1. On the premises

Electrons of charge −q and sheet density nₛ occupy the half-space z > 0 behind a flat barrier. They have one parabolic valley with isotropic mass m and two spin states, and the channel has a uniform permittivity ε = εᵣε₀ (SI units). The barrier is a hard wall, so the envelope function vanishes at z = 0. The temperature is zero, and all electrons share one bound, nodeless envelope ψ(z), real and normalised to ∫ψ² dz = 1. Comment 10 finds the densities at which this is the equilibrium filling.

The electrons interact through their mean electrostatic potential (the Hartree approximation), without exchange or correlation. The channel holds no other charge, and its field vanishes as z → ∞. The compensating positive charge, polarisation charge included, lies at z ≤ 0.

Energies are measured from the conduction band edge on the channel side of the interface. Integrals run from 0 to ∞ unless stated otherwise, a prime denotes a derivative, and ⟨A⟩ = ∫Aψ² dz. With the abbreviations

K = ħ²/(2m),  g = q²nₛ/ε,

the Schrödinger and Poisson equations for the eigenvalue E and the potential energy V(z) are

−Kψ″ + Vψ = Eψ,  ψ(0) = 0,  (1)

V″ = −gψ²,  V(0) = 0,  V′(∞) = 0.  (2)

The sign in (2) follows because V is −q times the electrostatic potential and the charge density is −qnₛψ². A bound envelope decays exponentially, which removes the boundary terms at infinity in what follows.

2. On the shape of the well

Let S(z) be the fraction of the electrons that lie beyond z, the integral of ψ² from z to ∞. Then S′ = −ψ², S(0) = 1 and S(∞) = 0. Integrating (2) inward from infinity gives

V′ = gS.  (3)

The well starts with slope g, which corresponds to an interface field qnₛ/ε, and flattens as the electrons screen that field. It rises to the finite height

V∞ = g∫S dz = −g∫zS′ dz = g⟨z⟩,  (4)

where the middle step is an integration by parts. The total band bending thus measures the mean distance of the electrons from the wall.

3. On the factor of two in the potential energy

The mean potential energy follows from an integration by parts and (3):

⟨V⟩ = −∫VS′ dz = ∫V′S dz = g∫S² dz.

The boundary term at the wall vanishes because V(0) = 0, so the choice of energy zero enters here.

The electric field has magnitude V′/q and energy density ε(V′/q)²/2. Its energy in the channel, per electron, is

U = [εg²/(2q²nₛ)]∫S² dz = (g/2)∫S² dz.

Comparison gives

⟨V⟩ = 2U.  (5)

Summing V over the electrons therefore counts the field energy twice.

Define the confinement kinetic energy per electron as T = K∫ψ′² dz and the total confinement energy per electron as W = T + U. This W includes neither the kinetic energy of motion along the interface nor any field energy in the barrier. Multiplying (1) by ψ and integrating, with ψ(0) = 0, gives

E = T + ⟨V⟩ = T + 2U.  (6)

4. On the virial relation in the presence of a wall

The well is not a power of z, so the relation between T and U has to come from the coupled equations. Consider

C(z) = Kψ′² + (E − V)ψ² − gS²/2.

With S′ = −ψ² its derivative is

C′ = 2ψ′[Kψ″ + (E − V)ψ] + (gS − V′)ψ².

The square bracket vanishes by (1) and the last term by (3). Hence C is constant, and its value at infinity shows that the constant is zero. At the wall, where ψ = 0 and S = 1, this gives

Kψ′(0)² = g/2.  (7)

Integrating C = 0 over the channel gives T + (E − ⟨V⟩) − U = 0. By (6) the bracket equals T, so U = 2T. Together with (5) and (6) this yields the virial ratios

U = 2T,  ⟨V⟩ = 4T,  W = 3T,  E = 5T.  (8)

They contain neither the mass, nor the permittivity, nor the density.

5. On the same ratios as a condition of optimum width

Regard W as a functional of normalised envelopes that vanish at the wall. Its two parts vary as

δT = −2∫Kψ″δψ dz,

δU = g∫S δS dz = ∫V′δS dz = 2∫Vψ δψ dz.

The condition δW = E δ∫ψ² dz then reproduces (1). Thus W is the stationary quantity, and E is the Lagrange multiplier of the normalisation.

The stretch ψ(z) → √λ ψ(λz) preserves the norm and leaves the wall in place. It multiplies T by λ² and turns S(z) into S(λz), so that

W(λ) = λ²T + U/λ.

Stationarity at λ = 1 gives 2T − U = 0 again. Since this argument uses a single variation, any trial function whose width has been optimised obeys (8), with T + ⟨V⟩ in place of E. Agreement with the ratios therefore does not show that a trial function solves (1).

6. On the role of the depletion charge

Represent a depletion charge, for this comment alone, by a fixed uniform field that adds γz to the potential energy in (1). Its contribution D = γ⟨z⟩ to the energy per electron scales as 1/λ under the stretch, as U does. Stationarity now gives 2T = U + D, and so

W = T + U + D = 3T,  E = T + 2U + D = 5T − D.

The ratio 3 survives in this case, while the ratio 5 requires D = 0.

7. On the powers of the density

Choose a length ℓ and an energy E₀ such that the kinetic scale K/ℓ² equals the electrostatic scale gℓ:

ℓ = (K/g)^(1/3) = [ħ²ε/(2mq²nₛ)]^(1/3),

E₀ = K/ℓ² = gℓ = [ħ²/(2m)]^(1/3) (q²nₛ/ε)^(2/3).  (9)

Substituting z = ℓx, ψ = χ(x)/√ℓ, V = E₀v(x) and E = E₀η into (1) and (2) gives

−χ″ + vχ = ηχ,  v″ = −χ²,

with χ(0) = v(0) = v′(∞) = 0 and ∫χ² dx = 1. No parameter remains.

This problem cannot have two different nodeless solutions. Suppose ψ₁ and ψ₂ were such solutions, with potentials V₁ and V₂. Each is the ground state of its own potential, so by the variational principle ψ₂ has no lower mean energy than ψ₁ in V₁, and ψ₁ has no lower mean energy than ψ₂ in V₂. Adding the two inequalities cancels the kinetic terms and leaves

∫(V₁ − V₂)(ψ₁² − ψ₂²) dz ≤ 0.

The integration by parts of comment 3 turns the left side into g∫(S₁ − S₂)² dz. Hence S₁ = S₂, and the solutions coincide.

One shape χ therefore serves for all densities. The energies T, U, W, E and V∞ are fixed multiples of E₀ and scale as nₛ^(2/3) m^(−1/3) ε^(−2/3). The mean distance ⟨z⟩ and the root-mean-square width σ = (⟨z²⟩ − ⟨z⟩²)^(1/2) are fixed multiples of ℓ and scale as nₛ^(−1/3) m^(−1/3) ε^(1/3).

8. On why the eigenvalue exceeds the energy per electron

The confinement energy per unit area is nₛW. At fixed ψ, T is independent of nₛ and U is proportional to it. The change of ψ with density contributes nothing to first order, because W is stationary. Therefore

d(nₛW)/dnₛ = T + 2U = E.

The eigenvalue is the confinement energy needed to add one more electron, whereas W is the average over those present. By comment 7, nₛW is proportional to nₛ^(5/3), so E = 5W/3, in agreement with (8).

9. On the numerical coefficients

The ratios leave the value of T/E₀ open, and finding it requires the solution itself. Introduce the binding energy B = V∞ − E, the decay constant κ = √(B/K), and

y = κz,  w = (V∞ − V)/B,  φ = ψ √(g/(Bκ²)).

Equations (1) and (2) become

d²φ/dy² = (1 − w)φ,  d²w/dy² = φ².  (10)

Far from the wall w vanishes and φ decays as e^(−y). Put s = s₀e^(−2y) and expand:

φ = √(32s) f(s),  f = Σ aₖsᵏ (k ≥ 0),  w = Σ bₖsᵏ (k ≥ 1).

We may set a₀ = 1, since s₀ carries the amplitude of the tail. With d/dy = −2(s d/ds), equal powers of s in (10) give

bₖ = (8/k²) Σ aⱼaₖ₋₁₋ⱼ  (j = 0 to k − 1),

aₖ = −[Σ bⱼaₖ₋ⱼ]/[4k(k + 1)]  (j = 1 to k).

The first coefficients are b₁ = 8, a₁ = −1, b₂ = −4 and a₂ = 0.500. For the envelope to be nodeless and vanish at the wall, s₀ must be the first positive zero of f.

Let w₀ and −G be the value and the slope dw/dy at y = 0. The condition V′(0) = g, which by (2) also normalises ψ, reads G = g/(Bκ) = (E₀/B)^(3/2). Consequently

B = G^(−2/3)E₀,  V∞ = w₀B,  E = (w₀ − 1)B.

To evaluate each series we take the partial sums that end at k = 8, …, 16 and average neighbours eight times in succession. This gives s₀ = 2.537, w₀ = 8.703 and G = 7.585. With (4), and with T and σ integrated from the resulting envelope,

T = 0.3991 E₀,  E = 1.995 E₀,  B = 0.259 E₀,

⟨z⟩ = 2.254 ℓ,  σ = 1.23 ℓ.  (11)

The construction makes no use of (8), so it provides a check. Direct integration gives U/T = 2.000 and W/T = 3.000, and the eigenvalue gives E/T = 5.000.

10. On when one subband holds all the electrons

The well has no second bound level. To see this, write the first equation of (10) as

d/dy [e^(−2y) df/dy] = −w e^(−2y) f.

The right side is negative for y > 0 and the bracket vanishes at infinity, so df/dy is positive and f rises toward its limit 1. Hence φ² ≤ 32s, and two integrations from infinity give w ≤ 8s₀e^(−2y).

For the deeper well 8s₀e^(−2y), the bounded solution at the continuum edge is the Bessel function J₀(√(8s₀) e^(−y)). By Sturm's oscillation theorem its zeros in y > 0 count the bound levels. Since √(8s₀) = 4.51 lies below the second zero of J₀, which is 5.52, that well binds no second level, and neither does the shallower true well.

The next available states therefore begin at V∞. The subband has a density of states m/(πħ²) per unit area, so the Fermi level μ lies at μ − E = πħ²nₛ/m. The continuum stays empty if

πħ²nₛ/m < B.

The left side grows as nₛ and the right side as nₛ^(2/3). Cubing the inequality and inserting (9) gives the range of densities in which the one-subband state is the equilibrium state of the model:

nₛ < n* = m²q⁴/(2π³G²ħ⁴ε²).  (12)

11. On a model AlGaN channel

Take nₛ = 5 × 10¹² cm⁻², an assumed heavy mass m = 0.5 mₑ, where mₑ is the free-electron mass, and an assumed relative permittivity εᵣ = 8.5. The results belong to this model. The interface field is 1.06 × 10⁶ V/cm, and (9) gives ℓ = 0.895 nm and E₀ = 95.2 meV. Equations (4), (8) and (11) then give:

Kinetic energy T: 38.0 meV
Field energy U = 2T: 76.0 meV
Total confinement energy W = 3T: 114.0 meV
Eigenvalue E = 5T: 190.0 meV
Band bending V∞: 214.7 meV
Mean distance ⟨z⟩: 2.02 nm
Width σ: 1.10 nm

The Fermi level lies 23.9 meV above the subband edge, which is less than the binding energy B = 24.7 meV, so the one-subband premise is met. The limiting density (12) is n* = 5.47 × 10¹² cm⁻². Because n* is proportional to m², the premise holds at the chosen density and permittivity for masses above 0.478 mₑ.

The potential energy V(z) from the series of comment 9 is plotted for nₛ = 5 × 10¹² cm⁻², m = 0.5 mₑ and εᵣ = 8.5, together with ψ² on an arbitrary scale. The well starts with slope g and flattens toward V∞ = 214.7 meV as the electrons screen the interface field. Its only bound level, E = 190.0 meV, lies close to the top, and ψ² has a long tail that puts the mean distance ⟨z⟩ = 2.02 nm beyond its maximum.

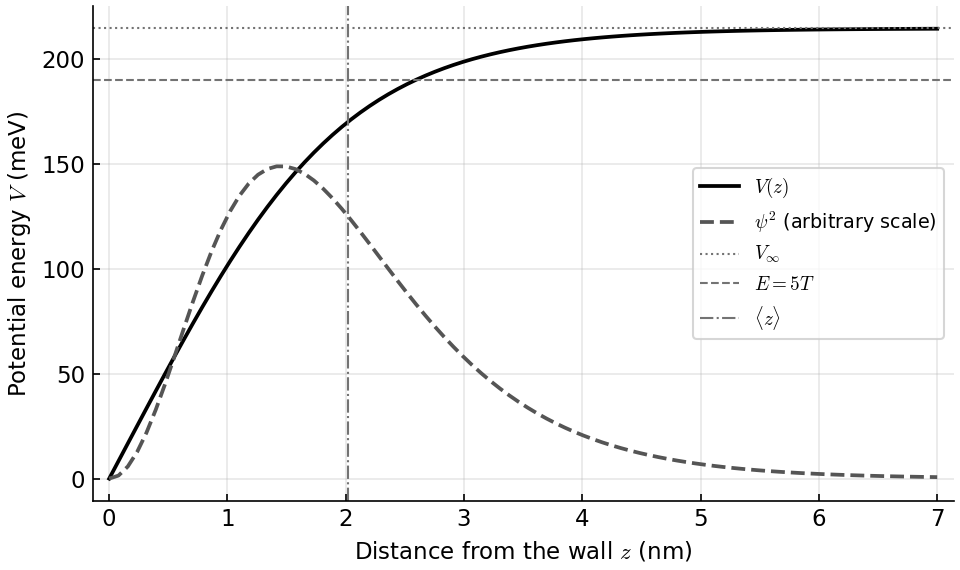

